Data collapse and local-field distribution in ferroelectric switching

A ferroelectric layer with pores and grains of different permittivity doesn't carry the same field everywhere. Under one applied pulse, some regions see more than the mean field and switch early, while others see less and switch late. If each region obeys the same switching law, the curves measured with different pulse lengths are copies of one master curve, and the slope of that curve gives the distribution of local fields. This tutorial derives both statements and applies them to a model porous PZT layer in a memory capacitor.

1. Premises and conventions

The layer has thickness d and lies between two parallel electrodes. It starts fully poled in one direction. A rectangular pulse of voltage V and duration t then drives it in the other direction. The applied field is E = V/d > 0. F(E, t) is the volume fraction of the ferroelectric material that has switched by the end of the pulse, so F runs from 0 to 1, and pore volume isn't counted.

Premise A: fixed field pattern. The driving field in a region is sE, with a dimensionless factor s > 0. The volume fraction of ferroelectric material with factors between s and s + ds is g(s) ds. The density g is continuous, is independent of E and t, and satisfies ∫₀^∞ g(s) ds = 1.

A sufficient condition for this premise follows from electrostatics. Let the permittivity ε vary in space but not with field or time, let no flux leave through the side faces, and let all charge inside the layer, including the bound charge of the spontaneous polarisation, be compensated throughout the pulse. The potential φ then obeys ∇·(ε∇φ) = 0, with φ = 0 on one electrode and φ = V on the other. This problem is linear: multiplying V by a factor multiplies φ and each local field by the same factor. The ratio s of local to applied field therefore doesn't depend on V.

Premise B: one abrupt switching law. A region under constant driving field e switches completely at a time τ(e) and not before. The function τ is the same for all regions, continuous and strictly decreasing.

Premise C: no back-switching. A region that has switched stays switched until F is read.

Premise B can be restated as a threshold. Since τ is continuous and strictly decreasing, it has an inverse, which we call Eth(t). For any t in the range of τ,

τ(e) ≤ t is equivalent to e ≥ Eth(t).

Eth(t) is thus the smallest driving field that switches a region within the time t. It falls as t grows, because the inverse of a strictly decreasing function is strictly decreasing.

If every switched region adds the same polarisation change per unit volume, F is the measured polarisation change divided by its saturation value. If the change depends on s through a fixed weight p(s), the same division yields a fraction whose density is p(s)g(s)/∫₀^∞ p(s′)g(s′) ds′. The derivation below then holds with this weighted density in place of g.

2. Why the data collapse

By premises A and B, a region has switched by time t exactly when

sE ≥ Eth(t), that is, s ≥ Eth(t)/E.

By premise C, F is the total volume fraction of the regions that satisfy this condition:

F(E, t) = ∫ g(s) ds, taken from s = Eth(t)/E to ∞.

The field and the time enter through the lower limit alone. Define the reduced field

u = E/Eth(t).

The lower limit is then 1/u, and

F(E, t) = Φ(u), with Φ(u) = ∫ g(s) ds from 1/u to ∞.   (1)

This is the data collapse. Two pulses of different amplitude and duration switch the same fraction if their values of u agree. On a logarithmic field axis, ln u = ln E − ln Eth(t), so a change of pulse length shifts the curve sideways without changing its shape.

The limits of Φ are as expected. As u → 0, the lower limit goes to infinity and Φ → 0. As u → ∞, the lower limit goes to 0 and Φ → 1.

3. Recovering the field distribution

Let G(s) be the integral of g from 0 to s. Since g is normalised, equation (1) reads

Φ(u) = 1 − G(1/u).

Since g is continuous, G′ = g. The chain rule, with d(1/u)/du = −1/u², gives

dΦ/du = −g(1/u) · (−1/u²) = g(1/u)/u².

The two minus signs cancel: raising u lowers the limit of integration and adds switched volume. Multiplying by u turns the derivative into a logarithmic one:

dΦ/d(ln u) = u dΦ/du = g(1/u)/u.

Now set u = 1/s. The right-hand side becomes s g(s), and division by s gives

g(s) = (1/s) · dF/d(ln u), evaluated at u = 1/s.   (2)

At fixed pulse length Eth(t) is constant, so d(ln u) = d(ln E). The derivative in equation (2) is therefore the slope of a measured curve of F against ln E, and no derivative with respect to time is needed.

Normalisation gives a check. With s = 1/u we have ds = −du/u² and g(1/u) = u² dΦ/du. Hence

∫₀^∞ g(s) ds = ∫₀^∞ (dΦ/du) du = Φ(∞) − Φ(0) = 1.

Two consequences help in reading a plot.

First, the axis is reversed. The slope at large u gives g at small s, because a high applied field is what it takes to switch the regions with weak local fields. If the applied field can't exceed Emax, a pulse of length t reaches down to s = Eth(t)/Emax. A longer pulse has a smaller Eth and reaches weaker regions at the same maximum voltage.

Second, the logarithmic slope is s g(s), not g(s). At a maximum of s g(s) with g > 0, the condition g + s g′ = 0 holds, so g′ = −g/s < 0. The density is already falling there, and the peak of the slope doesn't mark the peak of g.

4. Finding the threshold from the same data

Equation (2) needs Eth(t), which can be obtained from the switching curves. Suppose Φ takes the value 1/2 at a single reduced field u½. Let E½(t) be the applied field that switches half the material in time t. Then

E½(t)/Eth(t) = u½, so E½(t) = u½ Eth(t).

The half-switching field is proportional to the threshold, with a factor independent of t. Dividing each field axis by its own E½(t) must therefore collapse all curves. If it doesn't, at least one premise fails.

The factor u½ itself can't be found from F. Replace Eth by c·Eth and each s by c·s, with a constant c > 0. The condition sE ≥ Eth is unchanged, and so is F. The density changes to g(s/c)/c, which is the same distribution on a stretched axis. A convention must fix the scale. Here we choose

Eth(t) = E½(t), which means Φ(1) = 1/2 and a median factor s = 1.

From here on, s is the local field relative to that of the median region.

The time dependence supplies a second check. Differentiating F = Φ(E/Eth(t)) at fixed E gives

∂F/∂(ln t) = −[dΦ/d(ln u)] · d(ln Eth)/d(ln t),

while at fixed t

∂F/∂(ln E) = dΦ/d(ln u).

Where the second slope is nonzero, division gives

−d(ln Eth)/d(ln t) = [∂F/∂(ln t)]/[∂F/∂(ln E)].   (3)

The left-hand side depends on t alone. The ratio of the two measured slopes must therefore be the same at every field for a given pulse length.

5. What a successful collapse proves

Suppose the data collapse onto a continuously differentiable, nondecreasing curve Φ that rises from 0 to 1. Define g by equation (2). It is nonnegative because the slope is nonnegative, and its integral is 1 by the check in section 3. Inserting it into equation (1) and substituting s = 1/v gives

∫ g(s) ds from 1/u to ∞ = ∫ (dΦ/dv) dv from 0 to u = Φ(u).

Every such master curve thus has a description in terms of a field distribution.

That description isn't the sole one. Take a layer in which every region sees the applied field E, but the threshold of a region is Eth(t)/s. The region switches when E ≥ Eth(t)/s, which is again sE ≥ Eth(t). The switched fraction is identical. Switching data alone can't tell a spread of local fields from a spread of thresholds of this form. It is the premise of a common threshold that makes g a distribution of fields.

6. A model with closed formulas

To see the result at work, take an assumed density with one shape parameter k > 1:

g(s) = k ln 2 · s^(k−1) · 2^(−s^k).   (4)

The derivative of −2^(−s^k) with respect to s is exactly this expression, so the integral in equation (1) is immediate:

Φ(u) = 2^(−u^(−k)).   (5)

It gives Φ(1) = 1/2, as the convention demands. Equation (2) leads back to the density. From equation (5),

dΦ/d(ln u) = k ln 2 · u^(−k) · 2^(−u^(−k)).

At u = 1/s this is k ln 2 · s^k · 2^(−s^k), and division by s returns equation (4).

The two peaks can be compared. Write y = s^k ln 2. The slope s g(s) equals k y e^(−y), which is largest at y = 1, so its peak lies at s = (1/ln 2)^(1/k). The density g is proportional to y^((k−1)/k) e^(−y), which is largest at y = (k−1)/k. Its peak lies at s = [(k−1)/(k ln 2)]^(1/k), below the first.

Solving Φ(u) = f for the reduced field that switches a fraction f gives

u_f = [log₂(1/f)]^(−1/k).   (6)

For the local switching time, assume the Merz form

τ(e) = τ₀ exp(Ea/e),

with an attempt time τ₀ and an activation field Ea, expressed on the same scale as s. It is continuous and strictly decreasing, as premise B requires. Setting τ(Eth) = t and solving for Eth gives, for t > τ₀,

Eth(t) = Ea/ln(t/τ₀).   (7)

The reduced field is then u = (E/Ea) ln(t/τ₀). At fixed E, the time t_f at which a fraction f has switched follows as

t_f = τ₀ exp(Ea u_f/E).   (8)

Each region switches abruptly, yet the layer as a whole switches gradually in time, because u_f changes with f and stands in an exponent.

7. Numerical illustration: a porous PZT layer

Consider a model porous PZT ceramic layer of thickness 500 nm in a memory capacitor. The assumed parameters are τ₀ = 1 ns, Ea = 2 × 10⁵ V/cm and k = 1.5. The results belong to this model, not to a particular PZT ceramic.

Width of the distribution. Equation (6) gives u = 0.449 for one tenth switched and u = 3.51 for nine tenths switched. The ratio of the two fields is 7.82. By the collapse, this ratio is the same for every pulse length. Since s = 1/u, it is also the ratio of the local-field factors that bound the middle eight tenths of the material.

Thresholds. For pulses of 1000 ns and 100000 ns, equation (7) gives

Eth = 2.90 × 10⁴ V/cm for the short pulse,
Eth = 1.74 × 10⁴ V/cm for the long pulse.

Across the layer these are half-switching voltages of 1.45 V and 0.869 V.

Collapse. A short pulse of 2 V applies a field of 40000 V/cm, so u = 1.38. Equation (5) gives a switched fraction F = 0.653. The long pulse reaches the same u, and hence the same F, at the lower voltage

V = 2 V × Eth(long)/Eth(short) = 1.20 V.

How does a longer pulse change the switching curve? The switched fraction from equation (5) is plotted against the pulse voltage on a logarithmic axis for pulses of 1000 ns and 100000 ns, with d = 500 nm, τ₀ = 1 ns, Ea = 2 × 10⁵ V/cm and k = 1.5 held fixed. The longer pulse shifts the curve to lower voltages without changing its shape, and the horizontal line at F = 0.653 meets the two curves at 1.20 V and 2 V.

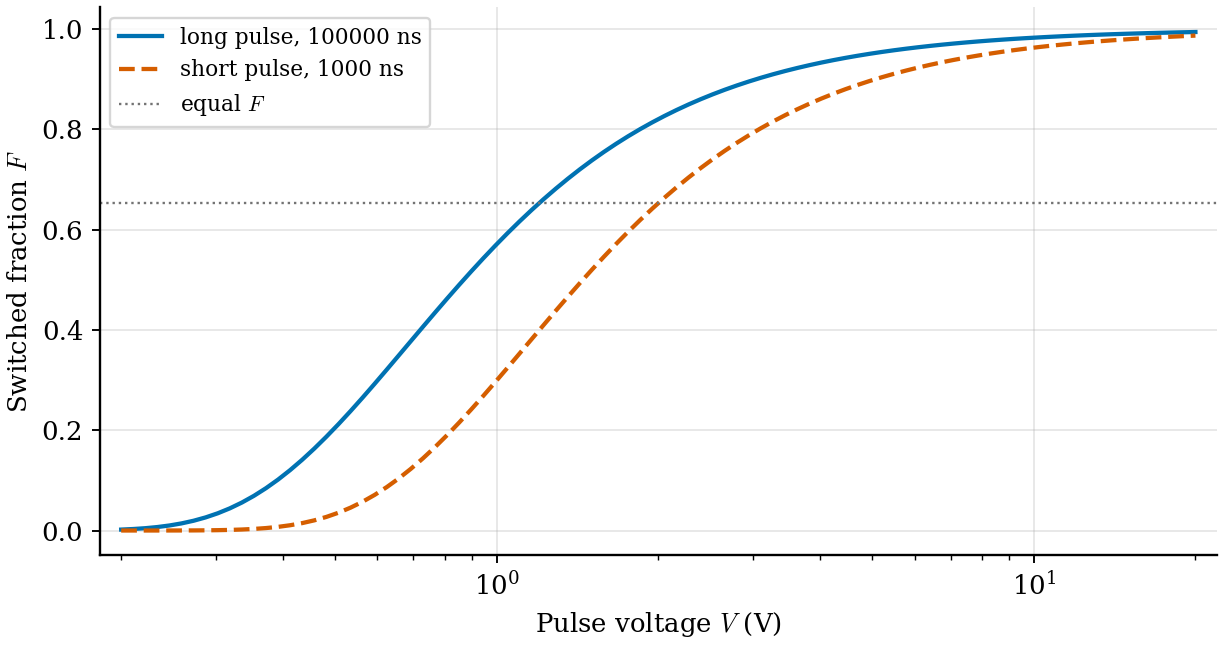

Local-field density. Now treat two values of F, computed from equation (5) for the long pulse, as readings without noise:

at 1.1 V: u = 1.27, F = 0.6149,
at 1.3 V: u = 1.50, F = 0.6848.

The logarithmic slope between them is

ΔF/Δ(ln E) = (0.6848 − 0.6149)/ln(1.3/1.1) = 0.419.

The midpoint on the logarithmic axis is the geometric mean of the two voltages, 1.20 V. The matching factor is s = 1/u = 0.726. Equation (2) then gives

g(0.726) ≈ 0.419/0.726 = 0.577.

The density put into the model, equation (4), has the value 0.577 at this s. The two agree to within 1%, so two readings at one pulse length have recovered the local-field density at that point.

Position of the peaks. The logarithmic slope peaks at s = 1.28, whereas the density itself peaks at s = 0.614. Reading the first as the most probable local field would overestimate it by a factor of 2.08.

Spread in time. At a constant 2 V, equation (8) gives 9.45 ns for one tenth switched and 0.0421 s for nine tenths switched. The switching of this model layer is spread over 6.65 decades of time, although every region in it switches abruptly.